\section*{Diffusivity and background etch rate from a wafer in an upflow tank}

\textbf{Question.} A vertical wafer of diameter $d=200$ mm stands in an immersion tank, with liquid flowing upward parallel to its face at speed $U$. One face carries a model film. It is removed by a dissolved etchant that reacts as soon as it reaches the surface, and also by a slow parallel dissolution of rate $r_0$, which consumes no etchant and does not depend on flow or position. These are the steady removal rates $r$, averaged over the face. They are made up for this exercise and rounded as data are:

\begin{center}
\begin{tabular}{cc}
$U$ (mm/s) & $r$ (nm/s)\\ \hline
20 & 0.93\\
40 & 1.24\\
60 & 1.52\\
80 & 1.72\\
100 & 1.93
\end{tabular}
\end{center}

Each rate has an independent standard uncertainty $\sigma=0.012$ nm/s, rounding included. The bulk etchant concentration is $c_b=50$ mol/m$^3$. I assume a kinematic viscosity $\nu=1.0$ mm$^2$/s, a film molar volume $V_m=10$ cm$^3$/mol and $b=2$ moles of etchant consumed per mole of film. What are the etchant diffusivity $D$ and the rate $r_0$, and how do errors in the data reach them?

\bigskip
\textbf{Answer.} Plot $r$ against $U^{1/2}$. The intercept is $r_0$, and the slope gives $D$ once the mass transfer coefficient of a disc is known.

\subsection*{1. Mass transfer to the disc}

Premises: the approaching stream is uniform and unconfined, the boundary layer is laminar and starts at the upstream rim, and the solution is dilute with constant properties. Each strip of the wafer along the flow acts as a two-dimensional plate, and $\mathrm{Sc}=\nu/D$ is taken in its high limit, where the concentration layer lies in the linear part of the velocity profile.

Let $x$ be the distance from the rim along the flow and $y$ the distance from the surface. The Blasius equation $f'''+\frac12 ff''=0$, with $f(0)=f'(0)=0$ and $f'(\infty)=1$, has $f''(0)=a=0.33206$. Near the wall, this and continuity give
\begin{equation}
u_x=\beta x^{-1/2}y,\qquad u_y=\frac{\beta}{4}x^{-3/2}y^2,\qquad \beta=aU^{3/2}\nu^{-1/2}.
\end{equation}
Put $c=c_b\,g(\eta)$ with $\eta=y\,(\beta/12D)^{1/3}x^{-1/2}$ into $u_x\partial_xc+u_y\partial_yc=D\,\partial_y^2c$. The result is $g''=-3\eta^2g'$. With $g(0)=0$ and $g(\infty)=1$,
\begin{equation}
g(\eta)=\frac{1}{\Gamma(4/3)}\int_0^\eta e^{-s^3}\,ds .
\end{equation}
The local transfer coefficient, defined as flux divided by $c_b$, is therefore
\begin{equation}
k(x)=\frac{D}{\Gamma(4/3)}\left(\frac{\beta}{12D}\right)^{1/3}x^{-1/2}
=\lambda\,D\left(\frac{U}{\nu x}\right)^{1/2}\mathrm{Sc}^{1/3},
\qquad \lambda=\frac{(a/12)^{1/3}}{\Gamma(4/3)},
\end{equation}
with $\lambda=0.339$. Averaging $x^{-1/2}$ over a strip of length $\ell$ gives $2\ell^{-1/2}$, so a square plate of side $d$, aligned with the flow, has the coefficient $2\lambda=0.677$ in its mean Sherwood number.

On the disc, the strip at lateral position $z=\frac d2\sin\theta$ has length $\ell=d\cos\theta$. Weighting each strip by its area gives the factor relative to the square:
\begin{equation}
G=\frac{4}{\pi d^2}\,d^{1/2}\int_{-d/2}^{d/2}\ell^{1/2}\,dz
=\frac{2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^{3/2}\theta\,d\theta
=\frac{2}{\sqrt\pi}\,\frac{\Gamma(5/4)}{\Gamma(7/4)} .
\end{equation}
Its value is 1.113, so the disc average lies 11\% above that of the square. With $\bar k$ the disc average of $k$,
\begin{equation}
\overline{\mathrm{Sh}}_d=\frac{\bar k d}{D}=C\,\mathrm{Re}_d^{1/2}\,\mathrm{Sc}^{1/3},\qquad
C=2\lambda G=0.754,\qquad \mathrm{Re}_d=\frac{Ud}{\nu}.
\end{equation}

\subsection*{2. Fitting the rates}

Each mole of etchant arriving removes a film volume $V_m/b$, so $r=r_0+V_mc_b\bar k/b$. Let $U_*=100$ mm/s be a reference speed, $w=(U/U_*)^{1/2}$ and $\mathrm{Re}_*=U_*d/\nu$. Then
\begin{equation}
r=r_0+Sw,\qquad
S=\frac{V_mc_b}{b}\,C\,\frac{\nu}{d}\,\mathrm{Re}_*^{1/2}\,\mathrm{Sc}^{-2/3}.
\end{equation}
For equal uncertainties, least squares gives
\begin{equation}
S=\frac{\sum_i(w_i-\bar w)r_i}{Q},\qquad r_0=\bar r-S\bar w,\qquad Q=\sum_i(w_i-\bar w)^2 .
\end{equation}
Here $\bar w=0.750$ and $Q=0.189$. The fit yields $S=1.810$ nm/s and $r_0=0.111$ nm/s. Solving the expression for $S$ for the diffusivity,
\begin{equation}
D=\nu\left(\frac{b\,d\,S}{C\,V_mc_b\,\nu\,\mathrm{Re}_*^{1/2}}\right)^{3/2},
\end{equation}
gives $D=1580$ $\mu$m$^2$/s, hence $\mathrm{Sc}=632$.

The sum of squared residuals over $\sigma^2$ is 3.94. Five data and two parameters leave three degrees of freedom, so for Gaussian errors its expected value is 3 with standard deviation $\sqrt6$. The fit lies within that range.

\subsection*{3. How errors carry through}

An error $\delta r_i$ in one rate shifts the slope by $(w_i-\bar w)\,\delta r_i/Q$. Since $D\propto S^{3/2}$, to first order
\begin{equation}
\frac{\delta D}{D}=\frac32\,\frac{w_i-\bar w}{Q\,S}\,\delta r_i .
\end{equation}
Raising the reading at 20 mm/s by one $\sigma$ thus lowers $D$ by 1.6\%. Summing the independent errors gives
\begin{equation}
\sigma_S^2=\frac{\sigma^2}{Q},\qquad
\sigma_{r_0}^2=\sigma^2\left(\frac15+\frac{\bar w^2}{Q}\right),\qquad
\mathrm{cov}(S,r_0)=-\frac{\sigma^2\bar w}{Q}.
\end{equation}
Numerically, $\sigma_S=0.028$ nm/s and $\sigma_{r_0}=0.021$ nm/s, with correlation coefficient $-0.968$. A slope that is too high therefore tends to come with an intercept that is too low. Forcing the line through the origin replaces $S$ by $S+r_0\bar w/\overline{w^2}$ and would raise the inferred $D$ by 12\%.

The removal rate $r$ is plotted against $w=(U/U_*)^{1/2}$, with $U_*=100$ mm/s, for the data, the two-parameter fit and the line forced through the origin. The fit meets the vertical axis at $r_0$, while the forced line is steeper and passes clearly below the reading at 20 mm/s.

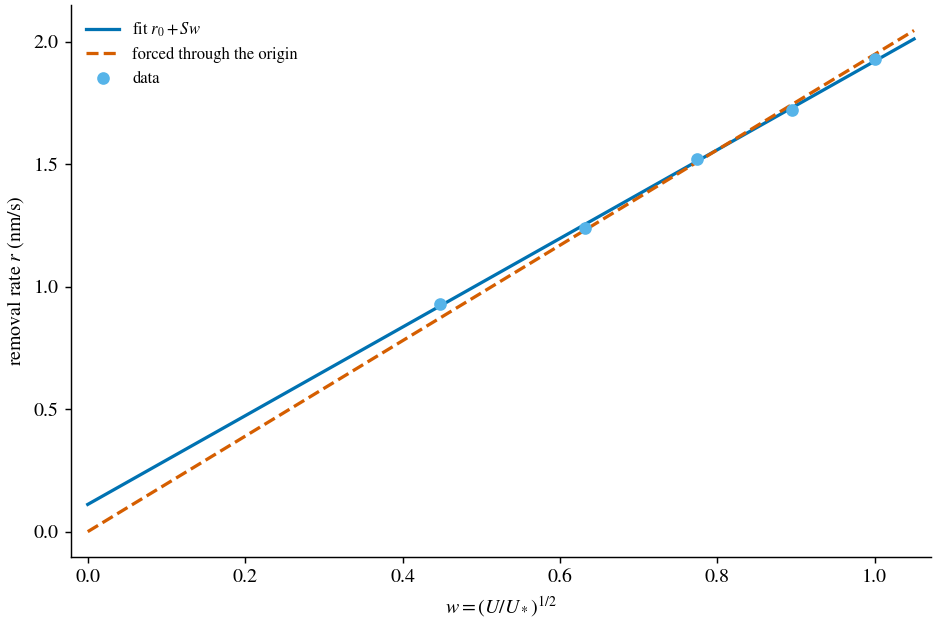

The other inputs matter too. A common relative error in all speeds leaves every $w_i$, and so $S$ and $r_0$, unchanged, but it alters $\mathrm{Re}_*$. Collecting powers gives $D\propto S^{3/2}c_b^{-3/2}U_*^{-3/4}\nu^{1/4}$. For independent errors,
\begin{equation}
\left(\frac{\sigma_D}{D}\right)^2=\frac94\left[\left(\frac{\sigma_S}{S}\right)^2+\left(\frac{\sigma_c}{c_b}\right)^2\right]
+\frac{9}{16}\left(\frac{\sigma_U}{U_*}\right)^2+\frac1{16}\left(\frac{\sigma_\nu}{\nu}\right)^2 .
\end{equation}
Assume relative standard uncertainties of 1\% in $c_b$, 2\% in the speed scale and 2\% in $\nu$, with $V_m$, $b$ and $d$ held fixed. The contributions to $\sigma_D/D$ are then:

\begin{center}
\begin{tabular}{lc}
Source & Contribution (\%)\\ \hline
Scatter of the rates & 2.3\\
Concentration & 1.5\\
Speed scale & 1.5\\
Viscosity & 0.50\\ \hline
Combined in quadrature & 3.2
\end{tabular}
\end{center}

The scatter of the rates contributes most. The geometry can outweigh all of these: using the square-plate coefficient $2\lambda$ for the disc multiplies $D$ by $G^{3/2}$, an error of 17\%, while $r_0$ stays the same.

\subsection*{Result}

Under the stated premises and assumed film parameters,
\begin{equation}
D=(1580\pm50)\ \mu\mathrm{m}^2/\mathrm{s},\qquad
r_0=(0.111\pm0.021)\ \mathrm{nm/s},
\end{equation}
where the intervals are one standard uncertainty.